Appendix A. The solid fraction after adiabatic recalescence

A.1 Statement and conventions

A droplet of a pure melt has the uniform temperature T₀ = Tₘ − ΔT, where Tₘ is the melting temperature at the ambient pressure and ΔT is the undercooling, with 0 < ΔT < Tₘ. Once solid is present, its growth releases latent heat and warms the droplet. This reheating is called recalescence. The droplet falls freely in a drop tube and is described in its own rest frame. Both derivations use four premises.

(P1) The droplet is closed and at constant, uniform pressure. It exchanges no heat with its surroundings and does no work other than that of a change in volume.

(P2) Solid and liquid have the same constant heat capacity c per unit mass at constant pressure.

(P3) The latent heat per unit mass at Tₘ is L, counted positive for melting.

(P4) Surfaces and interfaces carry no energy or entropy, and the solid stores no strain energy. The melting temperature is therefore independent of the size and shape of the solid.

The solid fraction f is the mass of solid divided by the mass of the droplet. The Stefan number is defined as

St = cΔT/L.   (1)

The result to be derived is that, for ΔT < L/c, the droplet ends as a mixture of solid and liquid at the uniform temperature Tₘ, with

f = cΔT/L.   (2)

There are two things to prove, the final temperature and the final fraction, and neither derivation takes the first as given. Section A.2 finds both by maximising the entropy over all states of equal enthalpy. Section A.3 finds both by following a growing crystal in time, with no use of entropy.

A.2 First derivation: maximum entropy at fixed enthalpy

State functions. Let h and s be the enthalpy and entropy per unit mass, with subscripts s and l for solid and liquid. Both are set to zero for the solid at Tₘ. The liquid at Tₘ then has h = L. The two phases have equal Gibbs energies h − Tₘs at that temperature, so the liquid has s = L/Tₘ. Integrating dh = c dT and ds = c dT/T at constant pressure gives

hₛ = c(T − Tₘ),   hₗ = L + c(T − Tₘ),   (3)

sₛ = c ln(T/Tₘ),   sₗ = L/Tₘ + c ln(T/Tₘ).   (4)

The liquid branches of (3) and (4) are taken to describe the undercooled melt as well.

The constraint. At constant pressure the first law equates the change of enthalpy to the heat received, which is zero by (P1). Every state open to the droplet thus has the initial enthalpy, L − cΔT per unit mass.

Consider a trial state in which each mass element is solid or liquid and has its own temperature. Let angle brackets denote the average over mass. By (3), the enthalpy per unit mass of this state is (1 − f)L + c(⟨T⟩ − Tₘ). Setting it equal to L − cΔT and solving for the mean temperature gives

⟨T⟩ = T₀ + fL/c.   (5)

The first law thus fixes a line of states, one mean temperature for each f between 0 and 1. The second law selects a point on this line: the equilibrium state of an adiabatic system at constant pressure has the greatest entropy compatible with its enthalpy.

Maximum over the temperature distribution. By (4), the entropy per unit mass of the trial state is (1 − f)L/Tₘ + c⟨ln(T/Tₘ)⟩. The logarithm is strictly concave and lies below its tangent at ⟨T⟩:

ln(T/Tₘ) ≤ ln(⟨T⟩/Tₘ) + (T − ⟨T⟩)/⟨T⟩.

The last term averages to zero. At given f the entropy is therefore greatest for a uniform temperature, and that temperature is T(f) = T₀ + fL/c by (5). Subtracting the initial entropy L/Tₘ + c ln(T₀/Tₘ) leaves the gain

Δs(f) = c ln[1 + fL/(cT₀)] − fL/Tₘ.   (6)

The first term is the entropy gained by warming the droplet, and the second is the entropy of fusion given up by the part that freezes.

Maximum over the solid fraction. Differentiating (6) gives

dΔs/df = L[1/T(f) − 1/Tₘ],   d²Δs/df² = −L²/[cT(f)²].   (7)

The second derivative is negative, so Δs has a single maximum on the interval 0 ≤ f ≤ 1. The slope at f = 0 is positive because T₀ < Tₘ, so the undercooled liquid is not that maximum. The slope vanishes where T(f) = Tₘ, that is, where

T₀ + fL/c = Tₘ,   or   f = cΔT/L.

This point lies inside the interval when ΔT < L/c. It is then the maximum, and both the final temperature Tₘ and the fraction (2) are established.

The boundary case. For ΔT ≥ L/c the slope in (7) is positive for all f < 1, and the maximum lies at f = 1. The droplet freezes completely, and (5) gives its final temperature as

T = Tₘ − (ΔT − L/c).   (8)

At ΔT = L/c the two cases meet, with a fully solid droplet at Tₘ. A melt with ΔT > L/c is called hypercooled.

Entropy produced. No heat crosses the surface, so the whole gain (6) is produced inside the droplet. For ΔT < L/c, inserting (2) and writing θ = ΔT/Tₘ gives

Δs = c[−ln(1 − θ) − θ] = c(θ²/2 + θ³/3 + …).   (9)

Every term of the series is positive, so recalescence is irreversible. The latent heat has cancelled: it sets how much solid forms, while the entropy produced depends on c and θ.

A.3 Second derivation: long-time limit of a moving-boundary problem

The model. The droplet has radius a and volume V = 4πa³/3. Both phases have the constant density ρ and remain at rest. A concentric solid core of radius R(t) is surrounded by liquid, so that f = (R/a)³. Heat moves by conduction, with a conductivity k that takes the constant positive value kₛ in the solid and kₗ in the liquid. Let u(r, t) = T − Tₘ, where r is the distance from the centre, and let uᵢ be the value of u at the interface, across which u is continuous. In each phase

ρc ∂u/∂t = (k/r²) ∂/∂r (r² ∂u/∂r).   (10)

The field is regular at the centre, and ∂u/∂r = 0 at the insulated surface r = a.

By Kirchhoff's law and (P2), the latent heat equals L at any interface temperature. An interface advancing at the speed Ṙ = dR/dt releases the heat ρLṘ per unit area and time, and this heat is conducted into the two phases. This is the Stefan condition,

ρLṘ = kₛ (∂u/∂r)₋ − kₗ (∂u/∂r)₊,   (11)

where the subscripts − and + denote the solid and liquid sides. The speed is taken to be proportional to the undercooling of the interface,

Ṙ = −μuᵢ,   (12)

with a constant kinetic coefficient μ > 0. At t = 0 the field is u = −ΔT everywhere, and the core is a seed of radius R₀ > 0 and fraction f₀ = (R₀/a)³. For St < 1 the seed is chosen small enough that f₀ + St < 1, and the limit f₀ → 0 is taken at the end.

An integral identity. Let G(u) be a function with a continuous derivative G′ and a piecewise continuous second derivative G″. Differentiate the volume integral of ρcG(u) with respect to time, splitting it at r = R. The motion of the dividing surface contributes 4πR²ρcG(uᵢ)Ṙ from the core and the opposite amount from the liquid. These cancel, because u is continuous and ρc is the same on both sides.

What remains is the integral of G′(u)ρc ∂u/∂t. Insert (10) and integrate by parts in each phase. The boundary term at the centre vanishes through the factor r², and the one at the surface vanishes through the insulation. The two terms at the interface combine into 4πR²G′(uᵢ) times the right side of (11). Hence, as long as 0 < R < a,

d/dt ∫ ρcG(u) dV = −∫ kG″(u)(∂u/∂r)² dV + 4πR²ρLṘG′(uᵢ).   (13)

Three choices of G now give the mean temperature, the direction of growth and the approach to the final state.

First choice: G = u. The conduction term drops out, and 4πR²Ṙ = V df/dt. With ⟨u⟩ the volume average of u, (13) becomes c d⟨u⟩/dt = L df/dt. Integration from the initial state gives

f = f₀ + St (1 + ⟨u⟩/ΔT).   (14)

This relation holds at each instant, whatever the temperature profile.

Second choice: G = u²/2 for u > 0 and G = 0 for u ≤ 0. Here G″ ≥ 0, so the conduction term in (13) is not positive. By (12) the interface term equals −4πR²ρLμuᵢG′(uᵢ), which is not positive either. The integral of G starts at zero, cannot increase and cannot be negative, so it stays zero. It follows that u ≤ 0 throughout: no point of the droplet rises above Tₘ.

Equation (12) then gives Ṙ ≥ 0, and (14) with ⟨u⟩ ≤ 0 gives an upper limit on f. Together,

f₀ ≤ f ≤ f₀ + St < 1.   (15)

The core neither shrinks nor reaches the surface, so (13) applies at all times.

Third choice: G = u²/2. Define the norm ‖u‖ by ‖u‖² = ∫ u² dV, and let J = ∫ (∂u/∂r)² dV. Write k₀ for the smaller of kₛ and kₗ, and b = 4πR²ρLμ. Equations (12) and (13) give

(ρc/2) d‖u‖²/dt ≤ −(k₀J + buᵢ²).   (16)

The norm decreases as long as there is a temperature gradient or an undercooled interface. To show that it decreases to zero, the bracket in (16) must be bounded from below by a multiple of ‖u‖².

The difference u(r) − uᵢ is the integral of ∂u/∂r from R to r. Writing the integrand as the product of 1/r and r ∂u/∂r and applying the Cauchy–Schwarz inequality gives

[u(r) − uᵢ]² ≤ |1/R − 1/r| J/(4π).

Integration over the droplet yields ‖u − uᵢ‖² ≤ wJ, where

w = ∫₀ᵃ |1/R − 1/r| r² dr = a³/(3R) − a²/2 + R²/3.

Since R < a, the last two terms have a negative sum, and w < a³/(3R). The triangle inequality gives ‖u‖ ≤ √V |uᵢ| + √(wJ). Squaring, and applying the Cauchy–Schwarz inequality to this sum of two terms, leads to

‖u‖² ≤ [V/b + a³/(3Rk₀)] (buᵢ² + k₀J).   (17)

Introduce y = ‖u‖/(ΔT√V), the root-mean-square undercooling in units of its initial value, so that y(0) = 1. Combining (16) and (17) gives

dy/dt ≤ −y/τ(R),   τ(R) = ca³/(3LμR²) + ρca³/(3k₀R).   (18)

The first term of τ comes from the interface kinetics and the second from conduction.

The limit. The time τ(R) decreases with R, and R ≥ R₀. Hence y ≤ exp[−t/τ(R₀)], and the temperature tends to Tₘ in the mean-square sense. The magnitude of a mean cannot exceed the root mean square, so |⟨u⟩| ≤ yΔT. Equation (14) now confines the fraction to

f₀ + St (1 − y) ≤ f ≤ f₀ + St.   (19)

As t → ∞ the two bounds meet at f₀ + St. Letting f₀ → 0 gives f = cΔT/L at the temperature Tₘ, which is (2). The conductivities and the kinetic coefficient have dropped out of the final state.

If instead St > 1, the front reaches the surface in a finite time. Otherwise (18) would hold for all times, and (19) would drive f above 1. When the front arrives, (14) gives ⟨u⟩ = −ΔT + (L/c)(1 − f₀), and the insulated solid keeps this mean. For f₀ → 0 this is the temperature (8).

Duration. For St < 1 the same inequalities bound the time taken, independently of the seed size. Let R* = a St^(1/3) be the final radius of the core for a vanishing seed. The lower bound in (19) implies R ≥ R*x, where x = (1 − y)^(1/3). Then (18) gives dy/dt ≤ −y/(τ₁/x² + τ₂/x), with

τ₁ = ca/[3Lμ St^(2/3)],   τ₂ = ρca²/[3k₀ St^(1/3)].

Choose a tolerance η between 0 and 1. Separating the variables and substituting y = 1 − x³ shows that y has fallen to η no later than

t* = ∫₀^X 3(τ₁ + τ₂x)/(1 − x³) dx,   X = (1 − η)^(1/3).   (20)

Partial fractions give

t* = τ₁(Λ + Θ) + τ₂(Λ − Θ),   (21)

Λ = ½ ln[(1 + X + X²)/(1 − X)²],

Θ = √3 {arctan[(2X + 1)/√3] − π/6}.

By (19), the fraction frozen by the time t* is at least (1 − η)St.

A.4 What each route assumes

Common ground. Both routes rest on (P1) to (P4) and on the conservation of energy. The first applies conservation to the droplet as a whole, through its enthalpy. The second applies it locally, through (10) and (11), and recovers the global balance as (14), which reduces to (5) for f₀ = 0. They differ in the reason why the process stops at Tₘ. In the first, Tₘ is the temperature at which the Gibbs energies are equal, so that further freezing yields no entropy. In the second, it is the temperature at which the growth law (12) gives zero speed.

The first route. This route assumes that the undercooled liquid has a defined enthalpy and entropy, and that the droplet reaches equilibrium while it is still thermally isolated. It makes no assumption about the shape of the solid, the number of nuclei, flow in the melt or the law of growth. Equation (2) therefore holds for a branched crystal or for many grains as it does for a single core. Equal densities are not required, because f is a mass fraction and the enthalpy accounts for the work of expansion. No rate enters the argument, and it yields no time scale.

Premise (P2) can be relaxed on this route. Let each phase have its own positive heat capacity, cₛ(T) or cₗ(T), with the same zeros of h and s as before. The function ψ = h − Tₘs vanishes for both phases at Tₘ. Its derivative with respect to T is the heat capacity times (1 − Tₘ/T), which is negative below Tₘ and positive above. Hence ψ ≥ 0 for every mass element, and the droplet obeys ⟨s⟩ ≤ ⟨h⟩/Tₘ, with equality precisely when all of it is at Tₘ. That state has the enthalpy (1 − f)L, and it is the entropy maximum whenever it can match the initial enthalpy. Matching the two gives

f = (1/L) ∫ cₗ(T) dT, integrated from T₀ to Tₘ,   (22)

provided the right side is less than 1. The heat capacity of the solid does not appear. The c in (2) is thus that of the undercooled liquid.

The second route. This route does not assume that equilibrium is reached; it proves the approach and bounds the time. In exchange it assumes a specific mechanism: one concentric core grown from a seed, equal densities and no flow, Fourier conduction, a temperature continuous across the interface, and the linear law (12). It also takes for granted that (10) to (12) have a solution smooth enough in each phase for the integrations by parts.

Equal heat capacities enter this route twice, in the constant latent heat of (11) and in the cancellation that leads to (13). Premise (P4) enters through (12), which contains no curvature term and so lets a seed of any size grow. The values of kₛ, kₗ and μ affect the bound t*, but any positive values give the same final fraction.

The adiabatic premise. Suppose that the droplet loses the heat q per unit mass before it reaches equilibrium as a mixture at Tₘ. The enthalpy balance becomes (1 − f)L = L − cΔT − q, so that

f = (cΔT + q)/L,   (23)

provided this is less than 1. The relative excess over (2) is q/(cΔT).

For a droplet in vacuum, with a grey surface of emissivity ε that is no hotter than Tₘ, the Stefan–Boltzmann law limits the loss per unit area to εσTₘ⁴, where σ is the Stefan–Boltzmann constant. The sphere has the area 3/(ρa) per unit mass. Over an interval t, therefore,

q/(cΔT) ≤ t/tᵣ,   tᵣ = ρacΔT/(3εσTₘ⁴).   (24)

This gives the word "fast" a definite meaning: freezing that is completed in a time much shorter than tᵣ leaves a fraction close to (2), with a relative excess of at most t/tᵣ.

A.5 A model droplet

Take a droplet of radius a = 0.5 mm, undercooled by ΔT = 100 K, as a model of a silicon solar-cell sphere in a drop tube. Its properties are assumed round values: Tₘ = 1700 K, L = 1.8 × 10⁶ J/kg, c = 1000 J/(kg K), ρ = 2500 kg/m³, kₛ = kₗ = 50 W/(m K), μ = 0.1 m/(s K) and ε = 0.2. The results below belong to this model and are not measured properties of silicon.

The limiting undercooling is L/c = 1800 K. It exceeds the model's melting temperature, so the condition ΔT < L/c holds at any undercooling of this melt. Equation (2) gives

f = 0.0556.

Recalescence thus takes the droplet from 1600 K to 1700 K and freezes 5.56 % of its mass. By (23), freezing the rest at Tₘ requires the removal of L − cΔT = 1.70 × 10⁶ J/kg. The entropy produced in recalescence, from (9), is 1.80 J/(kg K).

The maximisation over the solid fraction in Section A.2 is shown in the figure, which plots the entropy gain (6) against f for undercoolings of 50, 100 and 150 K, with the model's Tₘ, L and c held fixed. Each curve rises while the droplet is colder than Tₘ and falls once further freezing would heat it above Tₘ, so that its peak lies at f = cΔT/L, marked at 0.0556 for ΔT = 100 K. The line through the peaks is the entropy produced according to (9): a deeper undercooling freezes more of the droplet and produces more entropy.

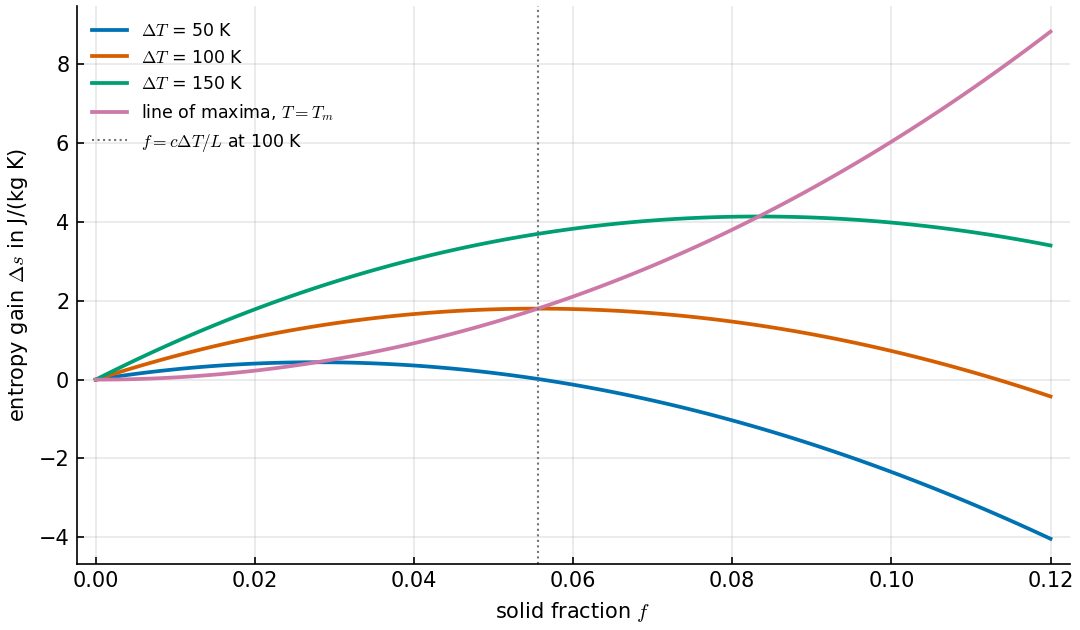

In the geometry of the second route the core grows to R* = 0.191 mm. The two time constants are τ₁ = 6.36 × 10⁻⁶ s and τ₂ = 0.0109 s, so conduction supplies the larger part of the bound (21). For η = 0.01 that bound is t* = 0.0584 s, by which time the insulated droplet has formed at least 99 % of the fraction (2).

The radiative time in (24) is tᵣ = 0.440 s. Over an interval of length t*, radiation removes at most 13 % of cΔT, which by (23) corresponds to an addition of at most 0.0074 to the solid fraction. Since τ₁ and tᵣ are proportional to a while τ₂ is proportional to a², the ratio t*/tᵣ falls as the droplet is made smaller. At a radius of 0.1 mm it is 2.7 %, while the adiabatic fraction (2), which contains no length, remains 0.0556.